# Afterpulse chains in a single-photon avalanche diode: limits and scaling

**Problem.** A free-running InGaAs/InP single-photon avalanche diode with a short hold-off has afterpulse probability $p$ = 0.3. Find the count excess and the variance-to-mean ratio, their limiting forms with leading corrections, and the crossovers.

**Premises.**

1. Primary triggers, from photons and dark carriers, form a Poisson process of constant rate $\lambda$.
2. Each avalanche is counted and starts a fixed hold-off $\tau_d$. Triggers during the hold-off are lost and do not extend it.
3. Each avalanche erases the previous trap state and, independently of the past, stores one carrier with probability $p_0$. The carrier is released after an exponentially distributed time of mean $\tau$, and it fires the diode if the hold-off has ended.

If no primary intervenes, an avalanche therefore causes one afterpulse with probability

$$p=p_0e^{-\tau_d/\tau},$$

and none with probability $q=1-p>0$. Counting is stationary with mean rate $r$. For the count $N$ in a window $T$, define the count excess $M=r/\lambda$ and the ratio $F=\operatorname{Var}N/\langle N\rangle$. Write $F_\infty$ for its limit as $T\to\infty$.

## 1. Dimensional analysis

The four times $1/\lambda$, $\tau$, $\tau_d$ and $T$ give three independent ratios:

$$a=\lambda\tau,\qquad h=\tau_d/\tau,\qquad w=T/\tau .$$

Stationarity gives $\langle N\rangle=rT$, so $M=M(p,a,h)$, while $F=F(p,a,h,w)$. Multiplying all four times by one factor changes neither quantity.

## 2. Low rate and long window

As $a\to0$ at fixed $p$ and $h$, the probability that a primary falls within an existing chain of avalanches vanishes. Each primary then starts an independent chain of $K$ avalanches, itself included, with

$$P(K=k)=q\,p^{k-1},\qquad \langle K\rangle=\frac1q,\qquad \langle K^2\rangle=\frac{1+p}{q^2}.$$

The moments follow by differentiating the geometric series. As $w\to\infty$, the fraction of chains cut by the window edges vanishes. The count is then a compound Poisson sum, with $\langle N\rangle=\lambda T\langle K\rangle$ and $\operatorname{Var}N=\lambda T\langle K^2\rangle$. Denoting this double limit by the subscript 0,

$$\boxed{M_0=\frac1{1-p},\qquad F_0=\frac{1+p}{1-p}=2M_0-1.}\tag{1}$$

## 3. Small and large afterpulse probability

For $p\ll1$,

$$M_0=1+p+p^2+\dots,\qquad F_0=1+2p+2p^2+\dots$$

For $q\ll1$, $F_0=2/q-1$ grows as twice the mean chain length. The excess variance equals the Poisson variance of the same mean count when $F_0=2$, at $p=1/3$. Afterpulses become as numerous as primaries at $p=1/2$.

The relative variance stays bounded as the chains lengthen:

$$\frac{\operatorname{Var}N}{\langle N\rangle^2}=\frac{1+p}{\lambda T}.$$

A given relative precision thus takes $1+p$ times the counting time needed without afterpulses.

## 4. Dependence on the rate

By premise 3, the intervals $X=\tau_d+Y$ between avalanches are independent and identically distributed. After the hold-off, the diode stays quiet for a time $t$ if neither a primary nor a stored carrier fires it:

$$P(Y>t)=e^{-\lambda t}\left(q+p\,e^{-t/\tau}\right).$$

With $u=a/(1+a)$, integration gives $\lambda\langle Y\rangle=q+pu$ and $\lambda^2\langle Y^2\rangle=2(q+pu^2)$. For intervals of finite variance, the renewal theorems give $r=1/\langle X\rangle$ and $F_\infty=\operatorname{Var}X/\langle X\rangle^2$. Hence

$$M=\frac1{q+pu+ah},\qquad F_\infty=\frac{2(q+pu^2)-(q+pu)^2}{(q+pu+ah)^2}.\tag{2}$$

**Low rate.** Setting $a=0$ recovers (1). To first order in $a$,

$$M\simeq M_0\left[1-\frac{p+h}{q}\,a\right],\qquad F_\infty\simeq F_0(1-\kappa a),\qquad \kappa=\frac{2p}{1+p}+\frac{2(p+h)}{q}.\tag{3}$$

Both corrections are negative. The term in $h$ comes from the hold-off, and the terms in $p$ come from primaries that pre-empt a pending afterpulse. The low-rate regime is $a\ll1$ together with $\kappa a\ll1$.

**High rate.** For $a\gg1$ and $ah\gg1$,

$$r\tau_d\simeq1-\frac1{ah},\qquad F_\infty\simeq\frac1{(ah)^2}\left[1-\frac2a\left(p+\frac1h\right)\right].$$

The rate saturates at $1/\tau_d$ and $F_\infty$ tends to zero. The probability $p$ drops out of both leading terms.

**Crossovers.** For $h>0$, losses cancel the afterpulse excess when $M=1$. By (2) this means $a(1+a)=p/h$, so

$$a_M=\frac12\left(\sqrt{1+\frac{4p}{h}}-1\right).$$

Since $F_\infty$ runs from $F_0>1$ to zero, it passes through 1 at a value $a_F$, found numerically from (2).

**Order of limits.** Because $p\le e^{-h}$, the limit $p\to1$ requires $h\to0$. Taking it at $h=0$ and fixed $a$ gives $M\to1+1/a$ and $F_\infty\to1$. The limits $p\to1$ and $a\to0$ therefore do not commute. For small $a$, the divergence in (1) is cut off at $q\approx a$, where the two terms of $q+pu$ are equal.

## 5. Dependence on the window

Let $g(t)$ be the mean avalanche rate at time $t$ after an avalanche. Counting pairs within the window gives

$$F=1+2\int_0^T\left(1-\frac tT\right)[g(t)-r]\,dt .$$

As $a\to0$, $g-r$ reduces to the rate of descendants in the same chain. The $j$th descendant exists with probability $p^j$. Its delay $S_j$ is $j\tau_d$ plus $j$ independent exponential times of mean $\tau$. With $(z)_+=\max(z,0)$,

$$F=1+2\sum_{j\ge1}p^j\left\langle\left(1-S_j/T\right)_+\right\rangle .\tag{4}$$

**Short window.** For $T<\tau_d$ the count is 0 or 1, so $F=1-rT$, which tends to 1 at low rate. For $\tau_d<T<2\tau_d$ the terms of (4) with $j\ge2$ vanish. With $d=w-h$,

$$F-1=\frac{2p}{w}\left(d-1+e^{-d}\right)\simeq\frac{p\,d^2}{w}\left(1-\frac d3\right),$$

where the last form holds for $d\ll1$.

**Long window.** Write $(1-S_j/T)_+=1-S_j/T+(S_j/T-1)_+$, and use $\langle S_j\rangle=j(\tau+\tau_d)$ and $\sum_j jp^j=p/q^2$. Then

$$F\simeq F_0-\frac{2p}{q}\,\frac{T_c}{T},\qquad T_c=\frac{\tau+\tau_d}{1-p}.\tag{5}$$

The dropped term is at most $e^{s(S_j-T)}/(sT)$ for any $s>0$. The series $\sum_jp^j\langle e^{sS_j}\rangle=\sum_j[pe^{s\tau_d}/(1-s\tau)]^j$ converges for small enough $s$, so the remainder decays exponentially in $T$. The crossover time $T_c$ grows as $1/q$, and (1) requires $T\gg T_c$.

**Vanishing hold-off.** At $h=0$ the delay densities sum to $(p/\tau)e^{-qt/\tau}$. With $x=T/T_c$,

$$F=1+\frac{2p}{q}\left[1-\frac{1-e^{-x}}{x}\right].$$

This joins $F\simeq1+(p/q)\,x\,(1-x/3)$ for $x\ll1$ to (5) for $x\gg1$.

## 6. Dependence on the hold-off

Insert $p=p_0e^{-h}$ into (1), at fixed $p_0<1$ and low rate:

$$F_0\simeq\frac{1+p_0}{1-p_0}-\frac{2p_0h}{(1-p_0)^2}\quad(h\ll1-p_0),\qquad F_0\simeq1+2p_0e^{-h}\quad(h\gg1).$$

The excess falls linearly at first and exponentially once $\tau_d$ is well beyond $\tau$. A target ratio $F_t$ between 1 and $(1+p_0)/(1-p_0)$ requires

$$\tau_d=\tau\ln\frac{p_0(F_t+1)}{F_t-1}.\tag{6}$$

## 7. Numbers

For $p$ = 0.3, equation (1) gives **$M_0$ = 1.43** and **$F_0$ = 1.86**. The diode lies below the crossover $p=1/3$. The counting time for a given precision rises by a factor 1.30.

For the corrections, take a model diode with the assumed values $\tau$ = 1000 ns, $\tau_d$ = 200 ns and $\lambda$ = 10000 s⁻¹. Then $a$ = 0.010, $h$ = 0.20 and $p_0$ = 0.366. The following values belong to this model.

| Quantity | Value |
|---|---|
| $M$ from (2) | 1.4185 |
| $M$ from (3) | 1.4184 |
| $F_\infty$ from (2) | 1.823 |
| $F_\infty$ from (3) | 1.822 |
| Primary rate $a_F/\tau$ at which $F_\infty=1$ | 5.26 × 10⁵ s⁻¹ |
| Primary rate $a_M/\tau$ at which $M=1$ | 8.23 × 10⁵ s⁻¹ |
| Crossover window $T_c$ | 1710 ns |
| Low-rate $F$ from (5) at $T$ = 10000 ns | 1.71 |
| Hold-off from (6) for $F_t$ = 1.1 | 2040 ns |

By (3), the relative deficit of $F$ from $F_0$ due to the rate reaches 0.01 at $\lambda$ = 5290 s⁻¹. By (5), the relative deficit due to the window falls to the same value at $T$ = 7.91 × 10⁴ ns.

In this model $a_F<a_M$, and at $a_F$ the count excess is still $M$ = 1.10. A long-time variance-to-mean ratio of 1 therefore does not imply that afterpulses are absent.

Compared with the count excess $M$, the ratio $F_\infty$ starts higher but falls through 1 at a lower primary rate, as the plot of (2) against $\lambda$ shows for $p$ = 0.3, $\tau$ = 1000 ns and $\tau_d$ = 200 ns. Both curves leave their low-rate limits $M_0$ and $F_0$ and tend to zero as the hold-off takes over. Between $a_F/\tau$ = 5.26 × 10⁵ s⁻¹ and $a_M/\tau$ = 8.23 × 10⁵ s⁻¹, the variance is already below the Poisson value while the counts still outnumber the primaries.

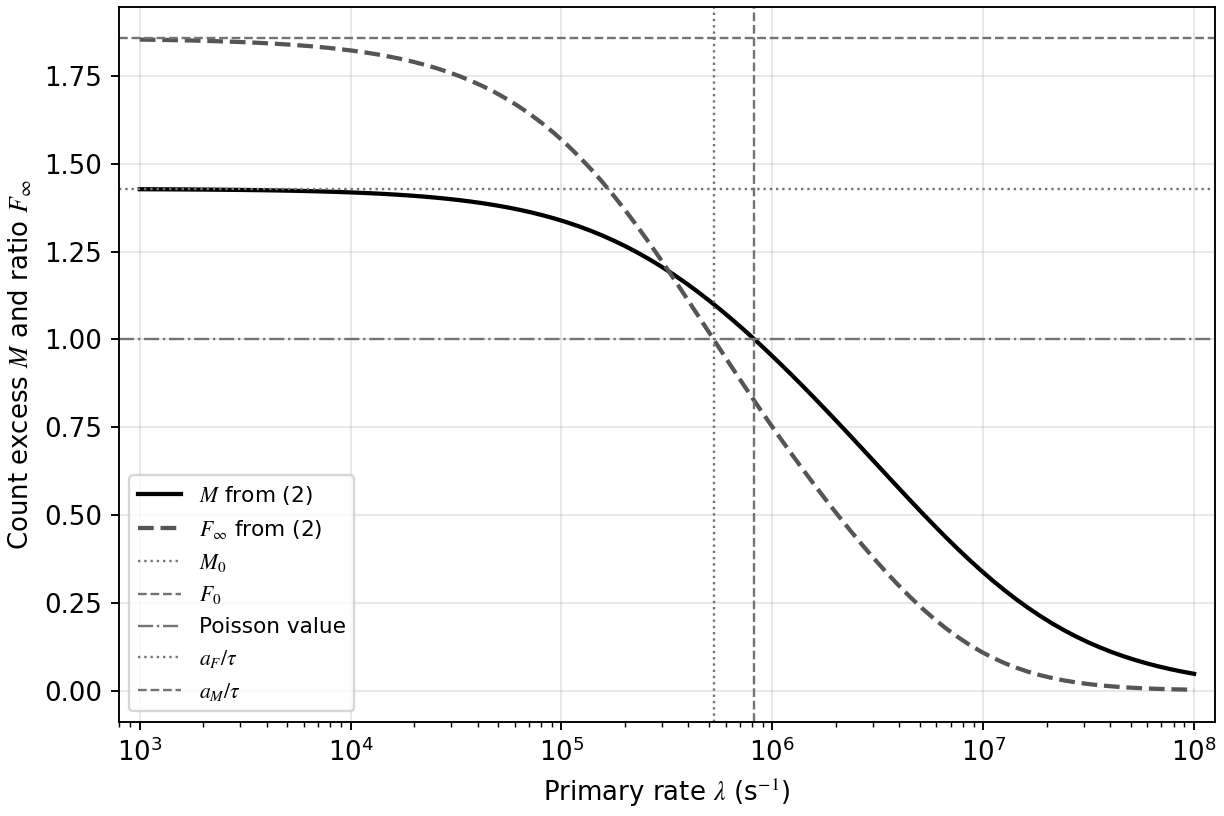

